Dear colleague,

You can separate the Coulomb interaction of two molecules into functions of orientation and functions of distance even when their charge clouds interpenetrate. I derive this bipolar expansion below, evaluate its radial factor for all relative sizes of the three distances involved, and apply it to a model of two hydrogen molecules.

\paragraph{Premises and conventions.}
I use atomic units, so that two unit charges a distance $s$ apart have the energy $1/s$. The molecules are rigid, unpolarised charge distributions, and their electrostatic energy is the classical Coulomb energy between them. The vector $\mathbf R$ points from the centre of molecule 1 to the centre of molecule 2. A charge of molecule 1 sits at $\mathbf r_1$ and a charge of molecule 2 at $\mathbf r_2$, each measured from its own centre, so that their separation is
\begin{equation}
\mathbf s=\mathbf R+\mathbf r_2-\mathbf r_1 .
\end{equation}
The lengths $r_1$, $r_2$ and $R$ are positive and otherwise arbitrary. Hats denote unit vectors, and angle brackets denote averages over directions. I write $C_{lm}=\sqrt{4\pi/(2l+1)}\,Y_{lm}$ for the spherical harmonics in Racah's normalisation with the Condon--Shortley phase, $P_l$ for the Legendre polynomials and $j_l$ for the spherical Bessel functions. By convention $(-1)!!=1$.

\paragraph{Separating the angles.}
The first step turns the function of a sum of three vectors into a product. Define
\begin{equation}
f_K(s)=\frac{2}{\pi}\int_0^K j_0(ks)\,dk=\frac{2}{\pi}\,\frac{\mathrm{Si}(Ks)}{s},
\qquad
j_0(ks)=\bigl\langle e^{i\mathbf k\cdot\mathbf s}\bigr\rangle_{\hat{\mathbf k}} .
\label{eq:fK}
\end{equation}
The sine integral $\mathrm{Si}$ is bounded and tends to $\pi/2$, so $f_K(s)\to1/s$ as $K\to\infty$ for every $s>0$. The plane wave factorises into $e^{i\mathbf k\cdot\mathbf R}\,e^{i\mathbf k\cdot\mathbf r_2}\,e^{-i\mathbf k\cdot\mathbf r_1}$, and I expand each factor by Rayleigh's formula,
\begin{equation}
e^{\pm i\mathbf k\cdot\mathbf r}=\sum_{l=0}^{\infty}\sum_{m=-l}^{l} i^{\pm l}(2l+1)\,j_l(kr)\,C_{lm}^{*}(\hat{\mathbf k})\,C_{lm}(\hat{\mathbf r}).
\end{equation}
With the indices $l_1$, $l_2$, $l$ attached to $\mathbf r_1$, $\mathbf r_2$, $\mathbf R$, the three phases combine to $i^{\,l+l_2-l_1}$. The direction of $\mathbf k$ now occurs in three harmonics, whose average is Gaunt's integral, a real product of two Wigner $3j$ symbols:
\begin{equation}
\bigl\langle C_{l_1m_1}^{*}C_{l_2m_2}^{*}C_{lm}^{*}\bigr\rangle_{\hat{\mathbf k}}
=\begin{pmatrix}l_1&l_2&l\\0&0&0\end{pmatrix}
\begin{pmatrix}l_1&l_2&l\\m_1&m_2&m\end{pmatrix}.
\end{equation}
The first symbol is nonzero when $|l_1-l_2|\le l\le l_1+l_2$ and $L=l_1+l_2+l$ is even, and it vanishes otherwise. I call the triples that meet both conditions allowed. For them $l+l_2-l_1=L-2l_1$ is even, so the phase is real. Collecting the factors and letting $K\to\infty$ gives the bipolar expansion
\begin{equation}
\frac{1}{|\mathbf R+\mathbf r_2-\mathbf r_1|}
=\sum_{\text{allowed}}B_{l_1l_2l}\;I_{l_1l_2l}(r_1,r_2,R)\;S_{l_1l_2l}(\hat{\mathbf r}_1,\hat{\mathbf r}_2,\hat{\mathbf R}),
\label{eq:bipolar}
\end{equation}
with the numerical, radial and angular factors
\begin{equation}
B_{l_1l_2l}=i^{\,l+l_2-l_1}(2l_1+1)(2l_2+1)(2l+1)\begin{pmatrix}l_1&l_2&l\\0&0&0\end{pmatrix}^{2},
\label{eq:B}
\end{equation}
\begin{equation}
I_{l_1l_2l}=\frac{2}{\pi}\int_0^\infty j_{l_1}(kr_1)\,j_{l_2}(kr_2)\,j_l(kR)\,dk,
\label{eq:I}
\end{equation}
\begin{equation}
S_{l_1l_2l}=\begin{pmatrix}l_1&l_2&l\\0&0&0\end{pmatrix}^{-1}
\sum_{m_1m_2m}\begin{pmatrix}l_1&l_2&l\\m_1&m_2&m\end{pmatrix}
C_{l_1m_1}(\hat{\mathbf r}_1)\,C_{l_2m_2}(\hat{\mathbf r}_2)\,C_{lm}(\hat{\mathbf R}).
\end{equation}
The function $S$ is invariant under a common rotation of its three arguments. Since $C_{lm}(\hat{\mathbf z})=\delta_{m0}$, my normalisation makes $S_{l_1l_2l}=P_{l_2}(\hat{\mathbf r}_2\cdot\hat{\mathbf R})$ whenever $\hat{\mathbf r}_1=\hat{\mathbf R}$.

\paragraph{In what sense the series converges.}
For finite $K$ the Rayleigh series converge absolutely and uniformly, so $f_K$ has the expansion \eqref{eq:bipolar} with the integral \eqref{eq:I} cut off at $K$. The limit needs an argument, because $s$ can vanish when the three lengths form a triangle. Put $w=|\mathbf R-\mathbf r_1|$, which is distributed with the weight $w\,dw/(2r_1R)$. Averaging first over $\hat{\mathbf r}_2$ and then over $w$ gives
\begin{equation}
\bigl\langle s^{-2}\bigr\rangle=\frac{1}{4r_1r_2R}\int_{|R-r_1|}^{R+r_1}\ln\frac{w+r_2}{|w-r_2|}\,dw ,
\end{equation}
which is finite because a logarithmic singularity is integrable. By \eqref{eq:fK}, $|f_K|$ is bounded by a constant times $1/s$. The dominated convergence theorem then shows that $f_K\to1/s$ in the mean square over the three directions. The functions $S$ are mutually orthogonal, so each coefficient of $f_K$ tends to the corresponding coefficient of $1/s$.

Equation \eqref{eq:bipolar} therefore holds in the mean square for all positive $r_1$, $r_2$ and $R$. If one length exceeds the sum of the other two, $s$ cannot vanish. Then $1/s$ is an analytic function of the directions, and the series converges uniformly as well.

\paragraph{The radial integral as a finite sum.}
A spherical Bessel function is a finite combination of exponentials and inverse powers:
\begin{equation}
j_n(x)=i^{-n}\sum_{\sigma=\pm1}\sigma^n e^{i\sigma x}\sum_{p=0}^{n}\frac{(-1)^p\,c_{np}}{(2i\sigma x)^{p+1}},
\qquad
c_{np}=\frac{(n+p)!}{p!\,(n-p)!}.
\label{eq:jn}
\end{equation}
The integrand of \eqref{eq:I} is an entire function of $k$, and it is even because $L$ is even. I may therefore replace $(2/\pi)\int_0^\infty$ by $(1/\pi)\int_\Gamma$, where $\Gamma$ is the whole real axis indented to pass below the origin. On $\Gamma$ the terms obtained by inserting \eqref{eq:jn} three times can be integrated separately. Each depends on $k$ through $e^{ik\Lambda}/(ik)^{P+3}$, where
\begin{equation}
\Lambda=\sigma_1r_1+\sigma_2r_2+\sigma_3R,\qquad P=p_1+p_2+p_3 .
\end{equation}
For $\Lambda>0$ I close the contour in the upper half plane, where it encloses the pole at the origin. For $\Lambda\le0$ I close it in the lower half plane, where it encloses nothing. The large arcs contribute zero in the limit because $P+3\ge3$. The residue theorem gives
\begin{equation}
\int_\Gamma\frac{e^{ik\Lambda}}{(ik)^{P+3}}\,dk=
\begin{cases}2\pi\,\Lambda^{P+2}/(P+2)!,&\Lambda>0,\\[2pt]0,&\Lambda\le0.\end{cases}
\end{equation}
The radial factor is thus a sum over those sign triples $(\sigma_1,\sigma_2,\sigma_3)$ that make $\Lambda$ positive,
\begin{equation}
I_{l_1l_2l}=2(-1)^{L/2}\sum_{\Lambda>0}\sigma_1^{l_1}\sigma_2^{l_2}\sigma_3^{l}\;G(\sigma_1r_1,\sigma_2r_2,\sigma_3R),
\label{eq:master}
\end{equation}
with
\begin{equation}
G(x,y,z)=\sum_{p_1=0}^{l_1}\sum_{p_2=0}^{l_2}\sum_{p_3=0}^{l}
\frac{(-1)^P\,c_{l_1p_1}c_{l_2p_2}c_{lp_3}\,(x+y+z)^{P+2}}{(P+2)!\,(2x)^{p_1+1}(2y)^{p_2+1}(2z)^{p_3+1}} .
\end{equation}
The function $G$ is a Laurent polynomial, that is, a finite sum of products of positive and negative integer powers, and it is homogeneous of degree $-1$. The set of contributing sign triples changes where one length equals the sum of the other two. These boundaries divide the space of $(r_1,r_2,R)$ into four regions.

\paragraph{The outer region.}
For $R>r_1+r_2$ the sign of $\Lambda$ is that of $\sigma_3$. All values of $\sigma_1$ and $\sigma_2$ contribute and reassemble into $j_{l_1}j_{l_2}$, while the $\sigma_3=+1$ part of $j_l$ is half the spherical Hankel function $h_l^{(1)}$. Hence
\begin{equation}
I_{l_1l_2l}=i\,\operatorname*{Res}_{k=0}\;j_{l_1}(kr_1)\,j_{l_2}(kr_2)\,h_l^{(1)}(kR).
\end{equation}
At small argument $j_n(x)$ begins with $x^n/(2n+1)!!$, and $h_l^{(1)}(x)$ begins with $-i\,(2l-1)!!/x^{l+1}$. The product therefore begins with the power $k^{l_1+l_2-l-1}$. Since $l\le l_1+l_2$, it has no pole unless $l=l_1+l_2$, and in that case the pole is simple. This gives $I=M$, where
\begin{equation}
M_{l_1l_2l}(r_1,r_2,R)=\delta_{l,\,l_1+l_2}\,\frac{(2l-1)!!}{(2l_1+1)!!\,(2l_2+1)!!}\,\frac{r_1^{l_1}r_2^{l_2}}{R^{l+1}} .
\label{eq:M}
\end{equation}
With this radial factor, \eqref{eq:bipolar} is the multipole expansion.

\paragraph{The two nested regions.}
The integral \eqref{eq:I} is unchanged by a permutation of the pairs $(l_1,r_1)$, $(l_2,r_2)$, $(l,R)$, and so are the conditions for an allowed triple. You can therefore read off the result when one of the spheres of radii $r_1$ and $r_2$ lies inside the other:
\begin{equation}
I_{l_1l_2l}=
\begin{cases}
M_{l_2\,l\,l_1}(r_2,R,r_1),& r_1>r_2+R,\\[2pt]
M_{l_1\,l\,l_2}(r_1,R,r_2),& r_2>r_1+R.
\end{cases}
\end{equation}
The surviving triples have $l_1=l_2+l$ in the first case and $l_2=l_1+l$ in the second.

\paragraph{The triangle region.}
For $|r_1-r_2|<R<r_1+r_2$ the two spheres intersect. The sign triples with positive $\Lambda$ are now $(+,+,+)$, $(-,+,+)$, $(+,-,+)$ and $(+,+,-)$. The outer region has the same first three, with $(-,-,+)$ as the fourth. Its four terms form a Laurent polynomial that equals $M$ on an open set, and hence identically. I thus obtain the triangle result from $M$ by adding the term $(+,+,-)$ and removing the term $(-,-,+)$.

These two terms are opposite. Indeed, $G$ changes sign when all its arguments do, and $(-1)^{l_1+l_2}=(-1)^l$, so that
\begin{equation}
(-1)^{l_1+l_2}\,G(-r_1,-r_2,R)=-(-1)^l\,G(r_1,r_2,-R).
\end{equation}
The difference between the two regions is therefore $4(-1)^{L/2+l}G(r_1,r_2,-R)$. In terms of the depth of overlap $\Delta=r_1+r_2-R$, the radial factor in the triangle region is
\begin{equation}
I_{l_1l_2l}=M_{l_1l_2l}+D_{l_1l_2l},
\label{eq:triangle}
\end{equation}
\begin{equation}
D_{l_1l_2l}=-4(-1)^{L/2+l}\sum_{p_1=0}^{l_1}\sum_{p_2=0}^{l_2}\sum_{p_3=0}^{l}
\frac{(-1)^{p_1+p_2}\,c_{l_1p_1}c_{l_2p_2}c_{lp_3}\,\Delta^{P+2}}{(P+2)!\,(2r_1)^{p_1+1}(2r_2)^{p_2+1}(2R)^{p_3+1}} .
\label{eq:D}
\end{equation}
This is a finite Laurent polynomial in $r_1$, $r_2$ and $R$. Its lowest order in $\Delta$ is the term with $P=0$, namely $-(-1)^{L/2+l}\Delta^2/(4r_1r_2R)$. Two consequences follow. Every allowed $l$ contributes once the spheres intersect, including those with $l<l_1+l_2$ that the multipole expansion lacks. Also, $I$ and its first derivative with respect to $R$ are continuous at $R=r_1+r_2$, while the second derivative jumps. For the isotropic term the sum has a single member:
\begin{equation}
I_{000}=\frac1R-\frac{(r_1+r_2-R)^2}{4r_1r_2R}.
\label{eq:I000}
\end{equation}

\paragraph{Partial waves for two linear molecules.}
Let the charge of each molecule lie on concentric shells of radii $r_\alpha$ and be symmetric about the molecular axis $\hat{\mathbf n}$. For each shell define $q_l^\alpha=\int P_l(\hat{\mathbf r}\cdot\hat{\mathbf n})\,dq$. The multipole moments of the molecule are then $Q_l=\sum_\alpha q_l^\alpha r_\alpha^l$. Axial symmetry and the addition theorem give $\int C_{lm}(\hat{\mathbf r})\,dq=q_l^\alpha\,C_{lm}(\hat{\mathbf n})$.

Now integrate \eqref{eq:bipolar} over both molecules. Term-by-term integration is justified by mean-square convergence for two shells with square-integrable surface densities. It is justified by uniform convergence for any two shells in the outer or nested regions, point charges included. When every pair of shells meets one of these conditions, the electrostatic energy is
\begin{equation}
E=\sum_{\text{allowed}}V_{l_1l_2l}(R)\,S_{l_1l_2l}(\hat{\mathbf n}_1,\hat{\mathbf n}_2,\hat{\mathbf R}),
\qquad
V_{l_1l_2l}=B_{l_1l_2l}\sum_{\alpha\beta}q_{l_1}^{\alpha}q_{l_2}^{\beta}\,I_{l_1l_2l}(r_\alpha,r_\beta,R),
\label{eq:V}
\end{equation}
where $\alpha$ runs over the shells of molecule 1 and $\beta$ over those of molecule 2. I write $V^{\mathrm{mp}}$ for the multipole value, obtained by putting $M$ in place of $I$. It is proportional to $Q_{l_1}Q_{l_2}/R^{l+1}$. For two equal molecules, $B_{224}=90/7$ and the coefficient $7/15$ in \eqref{eq:M} give $V_{224}^{\mathrm{mp}}=6Q_2^2/R^5$.

\paragraph{Numbers for a model of H$_2$--H$_2$.}
I place two protons at $\pm a\hat{\mathbf n}$ and spread two electrons over a sphere of radius $b$ with the surface charge density $-2[1+\lambda P_2(\hat{\mathbf r}\cdot\hat{\mathbf n})]/(4\pi b^2)$. The values $a=0.7$ bohr, $b=2.0$ bohr and $\lambda=0.3$ are assumed, so the numbers below belong to this model. The proton shell has $q_l=2$ for even $l$ and zero for odd $l$. The electron shell has $q_0^e=-2$ and $q_2^e=-2\lambda/5$, and its other amplitudes vanish. Hence $Q_0=0$ and $Q_2=2a^2-2\lambda b^2/5=0.500$ atomic units.

Take $a+b<R<2b$, that is, $R$ between 2.7 and 4.0 bohr. Every pair of shells that involves protons is then in the outer region, and the two electron shells are in the triangle region. Equations \eqref{eq:triangle} and \eqref{eq:V} reduce to
\begin{equation}
V_{l_1l_2l}=V_{l_1l_2l}^{\mathrm{mp}}+B_{l_1l_2l}\,q_{l_1}^e q_{l_2}^e\,D_{l_1l_2l}(b,b,R).
\label{eq:model}
\end{equation}
The second term, the penetration term, is confined to the six allowed triples with $l_1$ and $l_2$ equal to 0 or 2. For example, \eqref{eq:I000} gives $V_{000}=-(2b-R)^2/(b^2R)$. At two separations the components, converted to meV, are as follows.

\begin{center}
\begin{tabular}{lcrr}
\hline
Component & $B$ & $R=3.0$ bohr & $R=3.5$ bohr\\
\hline
$V_{000}$ & $1$ & $-2267.6$ & $-485.9$\\
$V_{202}=V_{022}$ & $5$ & $-546.6$ & $-129.4$\\
$V_{220}$ & $5$ & $-11.3$ & $-5.0$\\
$V_{222}$ & $-50/7$ & $-25.1$ & $-8.4$\\
$V_{224}$ & $90/7$ & $63.3$ & $56.3$\\
\hline
$V_{224}^{\mathrm{mp}}$ & $90/7$ & $168.0$ & $77.7$\\
\hline
\end{tabular}
\end{center}

The first four rows are pure penetration: their multipole values vanish, in the first two rows because the molecules are neutral and in the next two because $l\ne l_1+l_2$. Overlap reduces the quadrupole--quadrupole component to 0.38 of its multipole value at the shorter separation and to 0.72 of it at the longer one.

The energy components with $l_1=l_2=2$ are plotted against $R$ over the range $a+b<R<2b$, for $a=0.7$ bohr, $b=2.0$ bohr and $\lambda=0.3$. At $R=4.0$ bohr, where the electron shells just touch, $V_{224}$ joins its multipole value smoothly, and $V_{220}$ and $V_{222}$ vanish. As the overlap deepens, these two become negative, while $V_{224}$ falls ever further below the steeply rising $V_{224}^{\mathrm{mp}}=6Q_2^2/R^5$.

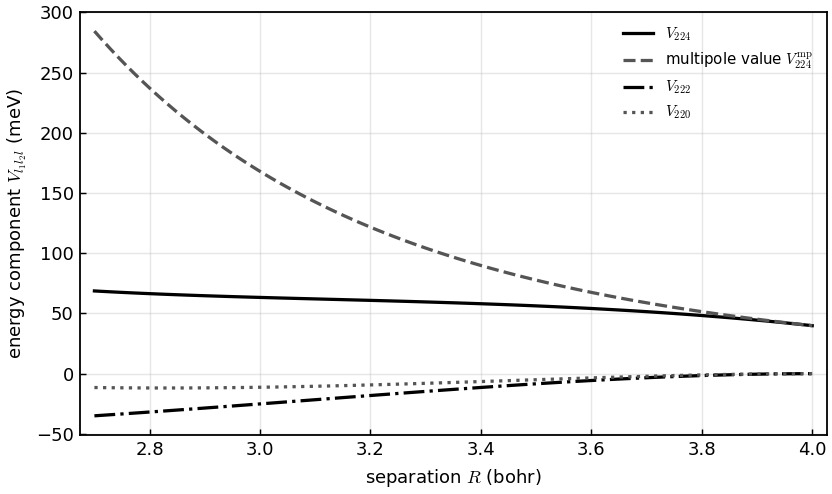

You can check the sum of these components without the bipolar expansion. Point the first molecule along $\mathbf R$ and put $t=P_2(\hat{\mathbf n}_2\cdot\hat{\mathbf R})$, so that $t=1$ in the collinear arrangement and $t=-1/2$ in the T-shaped one. The penetration terms add up to
\begin{equation}
E_{\mathrm{pen}}=V_{000}+V_{202}+t\,\bigl(V_{022}+V_{220}+V_{222}+V_{224}-V_{224}^{\mathrm{mp}}\bigr).
\label{eq:pen}
\end{equation}
At $R=3.0$ bohr this is $-3501.8$ meV for the collinear pair and $-2470.4$ meV for the T-shaped pair. For the direct calculation, the potential of the first electron shell at distance $r$ and polar angle $\theta$ is
\begin{equation}
\phi=-2\left[\frac{1}{r_>}+\frac{\lambda}{5}\,\frac{r_<^2}{r_>^3}\,P_2(\cos\theta)\right],
\end{equation}
where $r_>$ and $r_<$ are the larger and the smaller of $r$ and $b$. On the second shell, with $u=\hat{\mathbf r}_2\cdot\hat{\mathbf R}$, we have $r^2=R^2+b^2+2Rbu$ and $r\cos\theta=R+bu$. Averaging its charge over the azimuth, integrating it against $\phi$ and subtracting the multipole energy of the two shells gives
\begin{equation}
E_{\mathrm{pen}}=-\int_{-1}^{1}\bigl[1+\lambda t\,P_2(u)\bigr]\,\phi\,du
-\frac4R-\frac{4\lambda b^2(1+t)}{5R^3}-\frac{24\lambda^2b^4\,t}{25R^5}.
\end{equation}
At the same separation, numerical quadrature yields $-3501.8$ meV for the collinear pair and $-2470.4$ meV for the T-shaped pair, in agreement with the partial-wave sum \eqref{eq:pen}.